## Photon limit of edge location: a one-mode model

A straight opaque edge, imaged coherently through a one-dimensional pupil, can be located by an unbiased estimate with variance no smaller than

$$
\operatorname{Var}(\hat\theta)\;\ge\;\frac{\lambda}{8\,\mathrm{NA}\,n}.
$$

Here $\theta$ is the edge position, $\lambda$ the vacuum wavelength, $\mathrm{NA}$ the numerical aperture and $n$ the number of photons detected per unit length across the edge in the clear field. The same value follows from a periodic object of which the pupil passes a single Fourier mode. That model reduces to one Poisson count and is solved below.

### Premises and conventions

- The object is a model opaque metal line on glass, with assumed amplitude transmittance 0 on the line and 1 beside it. It is thin and is lit by a plane wave at normal incidence.
- The field is scalar. The pupil passes spatial frequencies $|f|<\mathrm{NA}/\lambda$ with factor 1 and blocks all others.
- Image coordinates are divided by the magnification, so $x$ is a length on the object.
- The image field $E(x;\theta)$ equals 1 in the clear field. Photons are detected as a Poisson process of density $\rho=nE^2$, without background. $E$ is real because the transmittance is real and the pupil is symmetric.
- All parameters except $\theta$ are known.

For a Poisson process the score $s$, the $\theta$-derivative of the log-likelihood, has zero mean and variance

$$
F=\int\frac{(\partial_\theta\rho)^2}{\rho}\,dx=4n\int(\partial_\theta E)^2\,dx .
$$

The second form follows from $\partial_\theta\rho=2nE\,\partial_\theta E$; isolated zeros of $E$ do not contribute to the integral. If the mean of $\hat\theta$ has slope 1 in $\theta$, then the covariance of $\hat\theta$ and $s$ is 1, and the Cauchy–Schwarz inequality gives $\operatorname{Var}(\hat\theta)\ge 1/F$.

### The smallest model: one mode

Let the object have period $P$, with a clear interval $\theta<x<b$ of width $w=b-\theta$, where $0<w<P$. The edge at $\theta$ is unknown and the edge at $b$ is fixed. Photons are counted over one period, which contains one unknown edge.

The diffraction orders lie at $f=m/P$ with integer $m$. Choose

$$
P=\frac{\lambda}{2\,\mathrm{NA}} .
$$

The first orders then lie at $|f|=2\,\mathrm{NA}/\lambda$, outside the pupil, and the zero order alone forms the image. The field is the mean transmittance, $E=w/P$. The image is uniform, so the positions of the photons carry no information, and the data reduce to the count $N$ with mean

$$
\mu=nP\left(\frac{w}{P}\right)^2=\frac{nw^2}{P},\qquad \frac{d\mu}{d\theta}=-\frac{2nw}{P}.
$$

The score is $s=(N/\mu-1)\,d\mu/d\theta$. Since $N$ has variance $\mu$,

$$
F=\frac{(d\mu/d\theta)^2}{\mu}=\frac{4n}{P}=\frac{8\,\mathrm{NA}\,n}{\lambda}.
$$

The width $w$ has cancelled: a wider opening makes the count more sensitive to $\theta$ and raises its noise in the same proportion.

**An estimate that reaches the limit.** Near a reference position $\theta_0$, with width $w_0$ and mean count $\mu_0$, take

$$
\hat\theta=\theta_0-\frac{P}{2nw_0}\,(N-\mu_0).
$$

For a true position $\theta_0+\delta$ its mean is

$$
\langle\hat\theta\rangle=\theta_0+\delta-\frac{\delta^2}{2w_0}.
$$

It is therefore unbiased at $\theta_0$ and to first order in $\delta$. Its variance at $\theta_0$ is

$$
\left(\frac{P}{2nw_0}\right)^2\mu_0=\frac{P}{4n}=\frac{\lambda}{8\,\mathrm{NA}\,n},
$$

which equals $1/F$. The bound is attained at $\theta_0$ under this local form of unbiasedness.

**Numbers.** Take a wavelength of 405 nm, a numerical aperture of 0.9 and a clear-field density of 1000 photons per nm. The one-mode period is 225 nm. With an assumed clear fraction $w/P$ of 0.5, the mean count is 56250 photons. The least variance is 0.0563 nm², a standard deviation of 0.237 nm.

### Three modes: an image with structure

Now let $P=3\lambda/(2\,\mathrm{NA})$, which is 675 nm. The first orders lie at two thirds of the pupil radius and pass; the second lie at four thirds and are blocked. Summing the three retained Fourier terms gives

$$
E=\frac{w}{P}+\frac1\pi\left[\sin\frac{2\pi(x-\theta)}{P}-\sin\frac{2\pi(x-b)}{P}\right],
$$

$$
\partial_\theta E=-\frac1P\left[1+2\cos\frac{2\pi(x-\theta)}{P}\right].
$$

The square of the last bracket integrates over one period to $P+2P=3P$. Hence

$$
F=4n\,\frac{3P}{P^2}=\frac{12n}{P}=\frac{8\,\mathrm{NA}\,n}{\lambda}.
$$

The information is that of the one-mode model, although it now resides in the shape of the image as well as in the total count.

### Comparison with the isolated edge

For a single edge with clear glass at $x>\theta$, set $\kappa=2\pi\,\mathrm{NA}/\lambda$. The filtered step and its derivative are

$$
E=\frac12+\frac1\pi\operatorname{Si}[\kappa(x-\theta)],\qquad
\partial_\theta E=-\frac{\sin[\kappa(x-\theta)]}{\pi(x-\theta)},
$$

with $\operatorname{Si}(z)=\int_0^z(\sin t/t)\,dt$. Since $\int_{-\infty}^{\infty}(\sin^2 t/t^2)\,dt=\pi$,

$$
F_{\rm edge}=4n\,\frac{\kappa}{\pi}=\frac{8\,\mathrm{NA}\,n}{\lambda}.
$$

A finite detector window collects part of this non-negative integral, so its information cannot exceed $F_{\rm edge}$ and the stated bound holds for it too.

The agreement has one cause. Moving the edge changes the transmittance by a delta function at $\theta$, and the pupil projects that delta function onto the retained modes. The integrated square of the projection equals the number of retained modes per unit length. This is $1/P$ for one mode, $3/P$ for three, and $2\,\mathrm{NA}/\lambda$ for the isolated edge. The two periods above were chosen to make these densities equal.

For another period, let $q=P\,\mathrm{NA}/\lambda$ be non-integer and let $M$ be the integer part of $q$. The pupil passes $2M+1$ modes, and orthogonality of the modes gives

$$
F=\frac{4n(2M+1)}{P},\qquad \frac{F}{F_{\rm edge}}=\frac{2M+1}{2q}.
$$

Because $M<q<M+1$, the numerator differs from $2q$ by less than 1. The ratio thus differs from 1 by less than $1/(2q)$ and tends to 1 as the period grows.

| Object | Modes | Period (nm) | $F/F_{\rm edge}$ | Least standard deviation (nm) |
|---|---:|---:|---:|---:|
| Matched, one mode | 1 | 225 | 1 | 0.237 |
| Matched, three modes | 3 | 675 | 1 | 0.237 |
| Unmatched, one mode | 1 | 300 | 0.750 | 0.274 |
| Unmatched, three modes | 3 | 500 | 1.35 | 0.204 |
| Isolated edge | continuum | none | 1 | 0.237 |

The unmatched rows lie on opposite sides of the isolated-edge value. At 300 nm the period holds fewer modes per unit length than the isolated edge, and the limit is larger. At 500 nm it holds more, and the limit is smaller. The expression $\lambda/(8\,\mathrm{NA}\,n)$ is thus the bound for the isolated edge and for periods with $2M+1=2q$; at any other non-integer $q$, the bound per period is $P/[4n(2M+1)]$.

All the sloping lines cross at $q-M=1/2$, where the least variance for the periodic object equals that for the isolated edge. Each line shows the ratio of these two variances, $F_{\rm edge}/F=2q/(2M+1)$, between successive integers $q$, with $M$ held fixed; the points are the two unmatched rows of the table. The lines become flatter as $M$ grows, so the choice of period matters less when more modes pass.

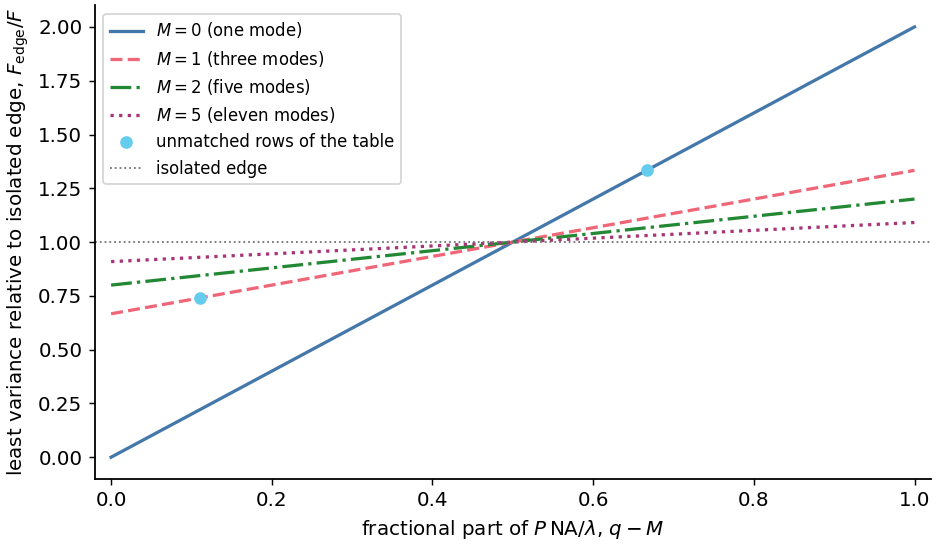

